# Relativistic enhancement of the contact hyperfine coupling

The isotropic hyperfine coupling $A$ of a donor is defined by the spin Hamiltonian $H=A\,\mathbf I\cdot\mathbf S$, with the nuclear spin $\mathbf I$ and the electron spin $\mathbf S$ in units of $\hbar$. We derive $A$ from the Dirac equation, evaluate it for a 1s and a valence s electron, and rewrite it as a weighted integral over the spin density of an all-electron calculation.

## Premises and conventions

- Units are SI. The electron has mass $m$ and charge $-e$. With the fine-structure constant $\alpha$ and the Bohr radius $a_0$, the reduced Compton wavelength is $\lambda=\hbar/mc=\alpha a_0$.
- The nucleus is a fixed point charge $Ze$. The electron's potential energy is $V=-\zeta\hbar c/r$, where $\zeta=Z\alpha$, and we write $\gamma=\sqrt{1-\zeta^2}$.
- The nucleus is also a point dipole $\boldsymbol\mu=g_N\mu_N\mathbf I$, where $g_N$ is its g factor and $\mu_N$ the nuclear magneton. Its vector potential is $\mathbf A_N=(\mu_0/4\pi)\,\boldsymbol\mu\times\hat{\mathbf r}/r^2$, treated to first order.
- The electron obeys the Dirac equation, so its g factor is 2. It occupies an $s_{1/2}$ state whose energy $E$ is measured from $mc^2$.

## Step 1: The radial equations

The Dirac wave function consists of a large two-component spinor $\varphi$ and a small one $\xi$. With the Pauli matrices $\boldsymbol\sigma$, and without the nuclear dipole, they satisfy

$$(E-V)\varphi=c\,\boldsymbol\sigma\cdot\mathbf p\,\xi,\qquad (2mc^2+E-V)\xi=c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi. \tag{1}$$

For an $s_{1/2}$ state with a constant unit spinor $\chi$, write

$$\varphi=\frac{u(r)}{\sqrt{4\pi}}\,\chi,\qquad \xi=-i\,\frac{w(r)}{\sqrt{4\pi}}\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi,$$

with real $u$ and $w$. A bound state is normalised by $\int_0^\infty(u^2+w^2)r^2dr=1$. A prime denotes $d/dr$ unless another argument is shown. The identities $\boldsymbol\sigma\cdot\mathbf p\,(u\chi)=-i\hbar u'\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi$ and $\boldsymbol\sigma\cdot\mathbf p\,(w\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi)=-i\hbar(w'+2w/r)\chi$ turn (1) into

$$u'=\frac{2mc^2+E-V}{\hbar c}\,w,\qquad w'+\frac{2w}{r}=-\frac{E-V}{\hbar c}\,u. \tag{2}$$

Near the nucleus, try $u=u_0r^{s-1}$ and $w=w_0r^{s-1}$. The leading powers give $(s-1)u_0=\zeta w_0$ and $(s+1)w_0=-\zeta u_0$, hence $s^2=1-\zeta^2$. We take the less singular solution, $s=\gamma$. Since $\gamma<1$, the density diverges as $r^{2\gamma-2}$ and has no finite value at the nucleus.

## Step 2: The hyperfine energy

Replacing $\mathbf p$ by $\mathbf p+e\mathbf A_N$ in (1) adds a perturbation that couples $\varphi$ to $\xi$. Its first-order energy is

$$\Delta E=ec\int\left(\varphi^\dagger\,\boldsymbol\sigma\cdot\mathbf A_N\,\xi+\xi^\dagger\,\boldsymbol\sigma\cdot\mathbf A_N\,\varphi\right)d^3r.$$

The Pauli identity $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$ reduces the integrand to $(uw/4\pi)\,\chi^\dagger\,2\boldsymbol\sigma\cdot(\mathbf A_N\times\hat{\mathbf r})\,\chi$. The vector $(\boldsymbol\mu\times\hat{\mathbf r})\times\hat{\mathbf r}=\hat{\mathbf r}(\boldsymbol\mu\cdot\hat{\mathbf r})-\boldsymbol\mu$ has the angular average $-\tfrac23\boldsymbol\mu$. The factor $1/r^2$ in $\mathbf A_N$ cancels the $r^2$ of the volume element, leaving

$$\Delta E=-\frac43\,\frac{\mu_0}{4\pi}\,ec\;\chi^\dagger(\boldsymbol\sigma\cdot\boldsymbol\mu)\chi\int_0^\infty uw\,dr.$$

Now insert $\boldsymbol\sigma=2\mathbf S$ and $ec=2\mu_B/\lambda$, where $\mu_B=e\hbar/2m$ is the Bohr magneton. Comparison with $A\,\mathbf I\cdot\mathbf S$ gives

$$A=\frac{4\mu_0}{3}\,\mu_B\,g_N\mu_N\,\rho_c,\qquad \rho_c=-\frac{1}{\pi\lambda}\int_0^\infty uw\,dr. \tag{3}$$

We call $\rho_c$ the effective contact density. Because $uw\propto r^{2\gamma-2}$ at small $r$, the integral converges for $\gamma>1/2$, that is $Z\alpha<\sqrt3/2$. This condition is met from hydrogen to bismuth.

In the nonrelativistic limit, the first of equations (2) becomes $w=\lambda u'/2$, and $u(0)$ is finite. Then

$$\rho_c\to-\frac{1}{2\pi}\int_0^\infty uu'\,dr=\frac{u(0)^2}{4\pi}\equiv\rho_F.$$

This is the Schrödinger density at the nucleus, and (3) becomes Fermi's contact formula. The relativistic enhancement is the ratio $B=\rho_c/\rho_F$.

## Step 3: The 1s state

Substitution shows that both equations (2) are solved by

$$u=N r^{\gamma-1}e^{-Zr/a_0},\qquad w=-\frac{\zeta}{1+\gamma}\,u,\qquad E=(\gamma-1)mc^2,$$

where we use $\zeta/\lambda=Z/a_0$ and $\zeta^2=(1-\gamma)(1+\gamma)$. Since $u^2+w^2=2u^2/(1+\gamma)$, the constant $N$ is fixed by $\int u^2r^2dr=(1+\gamma)/2$. Euler's integral for the gamma function gives

$$\frac{\int_0^\infty u^2dr}{\int_0^\infty u^2r^2dr}=\left(\frac{2Z}{a_0}\right)^2\frac{\Gamma(2\gamma-1)}{\Gamma(2\gamma+1)}=\frac{2Z^2}{a_0^2\,\gamma(2\gamma-1)}.$$

Equation (3) therefore yields

$$\rho_c=\frac{1}{\pi\lambda}\cdot\frac{\zeta}{1+\gamma}\cdot\frac{1+\gamma}{2}\cdot\frac{2Z^2}{a_0^2\,\gamma(2\gamma-1)}=\frac{Z^3}{\pi a_0^3}\,\frac{1}{\gamma(2\gamma-1)}.$$

The limit $\gamma\to1$ identifies $\rho_F=Z^3/\pi a_0^3$, so

$$\boxed{B_{1s}=\frac{1}{\gamma(2\gamma-1)}} \tag{4}$$

## Step 4: A valence s state

For a valence electron we add two premises. First, binding energy and screening are dropped against the nuclear attraction: the integral (3) is evaluated with the $E=0$ solution in the bare Coulomb potential. Second, the surroundings enter through one amplitude $C$, set by the normalisation of the whole orbital, and the Dirac and Schrödinger solutions are compared at equal amplitude far from the nucleus.

Put $P=ru$, $Q=rw$ and $D=r\,d/dr$. At $E=0$, equations (2) read

$$(D-1)P=\left(\frac{2r}{\lambda}+\zeta\right)Q,\qquad (D+1)Q=-\zeta P. \tag{5}$$

Applying $D-1$ to the second equation eliminates $P$:

$$D^2Q+\left(\frac{2Zr}{a_0}-\gamma^2\right)Q=0.$$

With $x=\sqrt{8Zr/a_0}$ we have $D=(x/2)\,d/dx$, and this becomes Bessel's equation of order $2\gamma$. The solution that starts as $r^\gamma$ is

$$Q=-C\zeta J_{2\gamma}(x),\qquad P=C\,p(x),\qquad p(x)=J_{2\gamma}(x)+\frac x2\,\frac{dJ_{2\gamma}}{dx}. \tag{6}$$

At large $x$, the asymptotic form of the Bessel function gives $P\simeq-C\sqrt{x/2\pi}\,\sin(x-\gamma\pi-\pi/4)$. The envelope does not contain $\gamma$, so equal outer amplitude means equal $C$.

For $\gamma=1$, the Bessel recurrence relation gives $p=(x/2)J_1(x)$, which starts as $x^2/4=2Zr/a_0$. Hence $u(0)=2CZ/a_0$ and

$$\rho_F=\frac{C^2Z^2}{\pi a_0^2}. \tag{7}$$

For the Dirac solution, insert $P=-(rQ'+Q)/\zeta$ from (5) and integrate the term containing $QQ'$ by parts. The boundary term $Q^2/2r$ vanishes at both ends for $\gamma>1/2$, so

$$\int_0^\infty uw\,dr=\int_0^\infty\frac{PQ}{r^2}\,dr=-\frac{3}{2\zeta}\int_0^\infty\frac{Q^2}{r^2}\,dr.$$

The change of variable gives $dr/r^2=(16Z/a_0)\,dx/x^3$. The Weber–Schafheitlin integral, valid for $\nu>1$, is

$$\int_0^\infty\frac{J_\nu(x)^2}{x^3}\,dx=\frac{1}{4\nu(\nu^2-1)}.$$

With $\nu=2\gamma$, equation (3) becomes

$$\rho_c=\frac{1}{\pi\lambda}\cdot\frac{3}{2\zeta}\cdot C^2\zeta^2\cdot\frac{16Z}{a_0}\cdot\frac{1}{8\gamma(4\gamma^2-1)}=\frac{C^2Z^2}{\pi a_0^2}\,\frac{3}{\gamma(4\gamma^2-1)}.$$

Dividing by (7) gives, under the two valence premises,

$$\boxed{B_{\rm val}=\frac{3}{\gamma(4\gamma^2-1)}} \tag{8}$$

Both factors exceed 1 for $1/2<\gamma<1$. To order $\zeta^2$ they are $B_{1s}\simeq1+\tfrac32\zeta^2$ and $B_{\rm val}\simeq1+\tfrac{11}{6}\zeta^2$.

Both factors rise ever more steeply with the nuclear charge, the valence factor lying above the 1s factor, as the plot of (4) and (8) against $Z$ for a point nucleus shows. The expansions to order $\zeta^2$, drawn for comparison, follow the full results for light nuclei but fall well short for heavy ones. At bismuth, $Z$ = 83, they give 1.55 instead of $B_{1s}$ = 2.12 and 1.67 instead of $B_{\rm val}$ = 2.46.

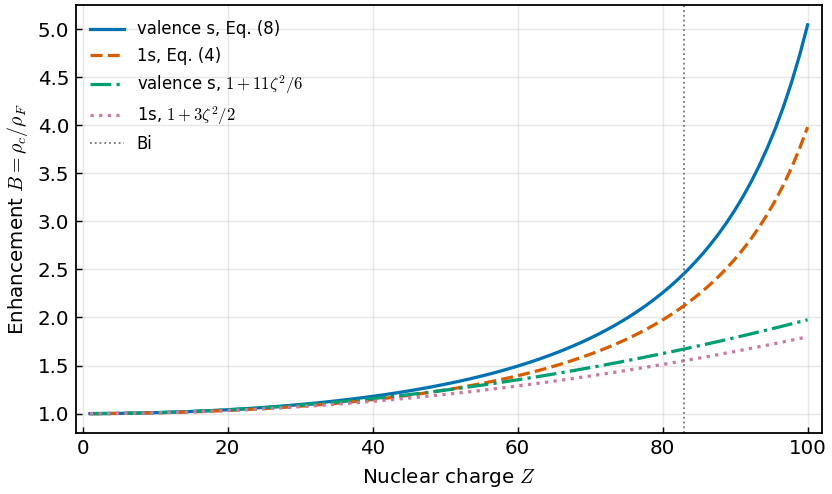

## Step 5: The scalar-relativistic form

Define

$$K(r)=\left[1+\frac{E-V}{2mc^2}\right]^{-1}.$$

Eliminating $\xi$ from (1) and using the Pauli identity gives

$$\left[\frac{\mathbf p\cdot K\mathbf p}{2m}+V+\frac{\hbar K'}{2mr}\,\boldsymbol\sigma\cdot\mathbf L\right]\varphi=E\varphi,$$

where $\mathbf L=\mathbf r\times\mathbf p$. The scalar-relativistic equation is defined by omitting the spin–orbit term $\boldsymbol\sigma\cdot\mathbf L$. That term vanishes on an s state, so the scalar-relativistic s orbital is the function $u$ above, provided its normalisation includes $w$.

The first of equations (2) states that $w=\lambda Ku'/2$. Inserting this in (3) and integrating by parts gives

$$\rho_c=-\frac{1}{4\pi}\int_0^\infty K\,(u^2)'\,dr=\frac{1}{4\pi}\int_0^\infty K'u^2\,dr.$$

The boundary term $Ku^2$ vanishes at infinity because $u$ does, and at the origin because it scales as $r^{2\gamma-1}$. In terms of the large-component density $n=u^2/4\pi$,

$$\rho_c=\int\delta_T(r)\,n(r)\,d^3r,\qquad \delta_T=\frac{K'}{4\pi r^2}. \tag{9}$$

Introduce the Thomson radius $r_T=\zeta\lambda=Z\alpha^2a_0$, at which $|V|=mc^2$, and the reduced energy $\epsilon=E/2mc^2$. The Coulomb potential then gives

$$K=\frac{r}{(1+\epsilon)r+r_T/2},\qquad K'=\frac{r_T/2}{[(1+\epsilon)r+r_T/2]^2}.$$

With $\epsilon=(\gamma-1)/2$, equation (9) reproduces the 1s factor (4). With the valence premise $\epsilon=0$, it reproduces (8), and the weight becomes

$$\boxed{\delta_T(r)=\frac{1}{4\pi r^2}\,\frac{r_T/2}{(r+r_T/2)^2}} \tag{10}$$

The weight enclosed by a sphere of radius $r$ is $K(r)=r/(r+r_T/2)$. The total is therefore 1, and half of it lies inside $r_T/2$. As $r_T\to0$, the function $\delta_T$ contracts to the delta function of Fermi's formula.

For a density-functional calculation with total spin 1/2, we treat the Kohn–Sham orbitals as independent electrons with collinear spins and use (10) for their s components. Reversing a spin reverses its hyperfine energy. The density $n$ in (9) is thus replaced by the s part of the spin density, $n_s=n_\uparrow-n_\downarrow$.

## Illustration: A model bismuth donor in silicon

Take a donor with $Z$ = 83 and one unpaired electron. Its all-electron spin density near the nucleus is assumed to have the valence shape (6), with an unpolarised core. We assume the round values $n_s(r_T)$ = 4.0 × 10²⁴ cm⁻³ and $g_N$ = 0.9. The couplings below rest on these assumptions and belong to the model.

The nuclear charge gives $\zeta$ = 0.606, $\gamma$ = 0.796 and $r_T$ = 234 fm. The enhancement factors are $B_{1s}$ = 2.12 and $B_{\rm val}$ = 2.46.

Equations (6) and (7), with $r=a_0x^2/8Z$, give the density profile

$$n_s(r)=\frac{C^2p(x)^2}{4\pi r^2}=\rho_F\left[\frac{4p(x)}{x^2}\right]^2.$$

At $r=r_T$ we have $x=\sqrt8\,\zeta$, and the squared bracket equals 0.689. The assumed density therefore fixes $\rho_F$ = 5.80 × 10²⁴ cm⁻³. Integrating the profile with the weight (10) gives $\rho_c$ = 1.43 × 10²⁵ cm⁻³, equal to $B_{\rm val}\,\rho_F$.

By (3), the coupling in frequency units is $A/h$ = **1520 MHz**, where $h$ is Planck's constant. The Fermi value at the same outer amplitude is 619 MHz.

The table lists the local density and the share of the integral (9) collected inside each radius.

| $r/r_T$ | $r$ (fm) | $n_s(r)/\rho_c$ | Share of integral (9) inside $r$ (%) |
|---|---|---|---|
| 0.001 | 0.234 | 12.4 | 4.2 |
| 0.01 | 2.34 | 4.80 | 16.1 |
| 0.1 | 23.4 | 1.73 | 54.2 |
| 1 | 234 | 0.280 | 97.6 |

More than nine tenths of the weighted integral (9) is collected inside $r_T$. If a radial grid started at the first tabulated radius, inserting the density at that point into Fermi's formula would give 12.4 times the coupling, and this factor would grow as $r^{2\gamma-2}$ with a smaller starting radius. Integrating (9) outward from the same point would miss 4.2 % of the coupling. This missing share shrinks as $r^{2\gamma-1}$, so the weighted integral converges as the grid is extended toward the nucleus.